\textbf{Model.} Two Zeeman levels of an $ns$ electron couple to one induced dipole, the polarised vacuum around the nucleus. Units are Gaussian with $\hbar=c=1$, $e^2=\alpha$, $e>0$; $m$ is the electron mass and $\mu_B=e/2m$. The nucleus is a fixed, spinless point charge $Ze$. The applied field $\mathbf B$ is uniform. We keep one electron loop, with $\mathbf B$ attached to it, and leave out other corrections to $g=2$. The premises are $Z\alpha\ll1$ and $eB\ll m^2$.

\textbf{The loop.} We start from Tsai's proper-time formula for the renormalised static dielectric function of the vacuum in a uniform magnetic field:
\begin{equation}
\epsilon=1+\frac{\alpha}{2\pi}\int_0^1\!dv\int_0^\infty\!\frac{ds}{s}\,e^{-sm^2}
\Big[\big(w\,\xi\coth\xi\,\cos^2\theta+N\sin^2\theta\big)\,
e^{-sq^2\left(\frac w4\cos^2\theta+P\sin^2\theta\right)}-w\Big].
\end{equation}
Here $w=1-v^2$, $\xi=eBs$, $\theta$ is the angle between the wave vector $\mathbf q$ and $\mathbf B$, and
\begin{equation}
\begin{aligned}
N&=\frac{\xi\,(\cosh v\xi-v\sinh v\xi\,\coth\xi)}{\sinh\xi}=w-\frac{w^2\xi^2}{6}+O(\xi^4),\\
P&=\frac{\cosh\xi-\cosh v\xi}{2\xi\sinh\xi}=\frac w4-\frac{w^2\xi^2}{48}+O(\xi^4).
\end{aligned}
\end{equation}

\textbf{No Uehling term.} At $B=0$,
\begin{equation}
\epsilon_0(q)=1-\frac{\alpha}{2\pi}\int_0^1dv\,w\ln\Big(1+\frac{wq^2}{4m^2}\Big).
\end{equation}
By Lorentz invariance, each Fourier component of a weak static magnetic field is also divided by $\epsilon_0(q)$. A uniform field has $q=0$, and $\epsilon_0(0)=1$, so the Uehling magnetic loop vanishes. Adding one Coulomb photon gives a three-leg loop, zero by Furry's theorem. The leading term has two Coulomb photons: virtual Delbr\"uck scattering.

\textbf{Induced dipole.} Take the $B^2$ term of $\epsilon$, using $\xi\coth\xi=1+\xi^2/3+O(\xi^4)$. Average over directions, $\langle\sin^2\theta\rangle=2/3$, and integrate over $s$. With $D=m^2+wq^2/4$,
\begin{equation}
\delta\epsilon(q)=\frac{\alpha(eB)^2}{2\pi}\int_0^1dv\left[\frac{w(1-w)}{9D^2}+\frac{w^3q^2}{36D^3}\right].
\end{equation}
The Coulomb energy $\frac12\int\frac{d^3q}{(2\pi)^3}\frac{4\pi Z^2\alpha}{q^2\epsilon}$ changes by
\begin{equation}
\delta U=-\frac{Z^2\alpha}{\pi}\int_0^\infty dq\,\delta\epsilon(q)\equiv-\frac12\chi B^2 .
\end{equation}
Since $\int_0^\infty dq\,D^{-2}=\pi/(2m^3w^{1/2})$ and $\int_0^\infty dq\,q^2D^{-3}=\pi/(2m^3w^{3/2})$,
\begin{equation}
\chi=\frac{\alpha(Z\alpha)^2}{2\pi m^3}\int_0^1dv\left(\frac{w^{1/2}}{9}-\frac{w^{3/2}}{12}\right)
=\frac{7}{1152}\,\frac{\alpha(Z\alpha)^2}{m^3}.
\end{equation}
The vacuum thus acquires a moment $\chi\mathbf B$ parallel to the field. The length scale of the loop is $1/m$, that of the wave function near the nucleus $1/(Z\alpha m)$. For $Z\alpha\ll1$ we therefore take the dipole as pointlike and the wave function $\psi$ as nonrelativistic.

\textbf{Two levels.} The electron's spherical magnetisation $-\mu_B\boldsymbol\sigma|\psi(r)|^2$, with Pauli matrices $\boldsymbol\sigma$, produces at the nucleus the Fermi contact field
\begin{equation}
\mathbf B_e=-\frac{8\pi}{3}\mu_B\boldsymbol\sigma\,|\psi(0)|^2,\qquad
|\psi(0)|^2=\frac{(Z\alpha m)^3}{\pi n^3}.
\end{equation}
The spin-dependent part of $-\frac12\chi(\mathbf B+\mathbf B_e)^2$ is $-\chi\,\mathbf B\cdot\mathbf B_e$. Add the Zeeman term and quantise the spin along $\mathbf B$:
\begin{equation}
H=\mu_BB\left(1+\frac{8\pi}{3}\chi|\psi(0)|^2\right)\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
Equating the level splitting to $(2+\Delta g)\mu_BB$ gives
\begin{equation}
\Delta g=\frac{16\pi}{3}\chi|\psi(0)|^2=\frac{7}{216}\,\frac{\alpha(Z\alpha)^5}{n^3}.
\end{equation}
This is the general leading-order magnetic-loop term for $ns$ states, coefficient included. The loop supplies $\alpha(Z\alpha)^2$ and the contact density supplies $(Z\alpha)^3/n^3$.

The plot below shows $\Delta g$ against $Z$ for the $1s$, $2s$ and $3s$ states on logarithmic axes, where the $Z^5$ law gives parallel lines of slope 5, offset by the factor $1/n^3$. The derivation assumes $Z\alpha\ll1$, so towards lead, marked at $Z=82$, the lines give only the leading term in $Z\alpha$.

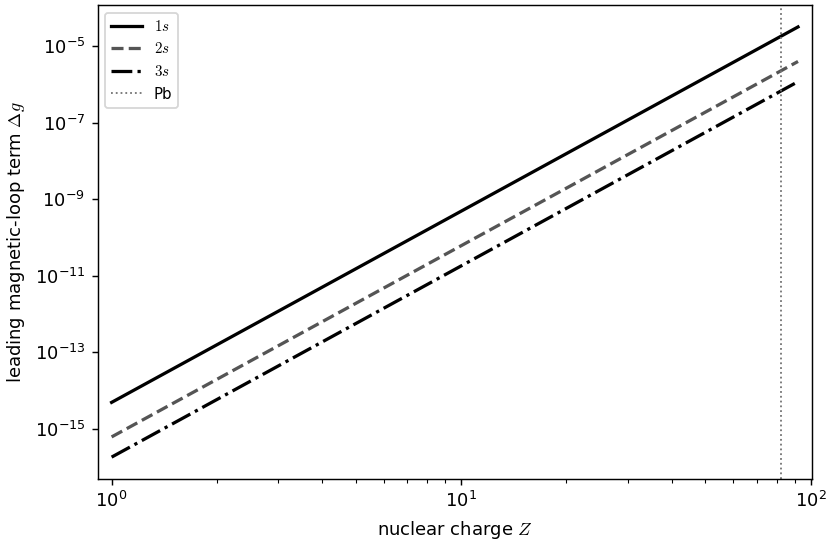

\textbf{Numbers for $^{208}\mathrm{Pb}^{81+}$.} Here $Z=82$ and $Z\alpha=0.598$, so the following are values of the leading term in $Z\alpha$, not all-order values. The polarisability is $\chi=914\ \mathrm{fm}^3$. The $1s$ contact density is $|\psi(0)|^2=1.18 \times 10^{-9}\ \mathrm{fm}^{-3}$. Hence
\begin{equation}
\Delta g(1s)=1.81 \times 10^{-5},\qquad \Delta g(2s)=2.27 \times 10^{-6}.
\end{equation}
In a field of $4$ T the term raises the $1s$ spin-flip frequency by $1.02$ MHz.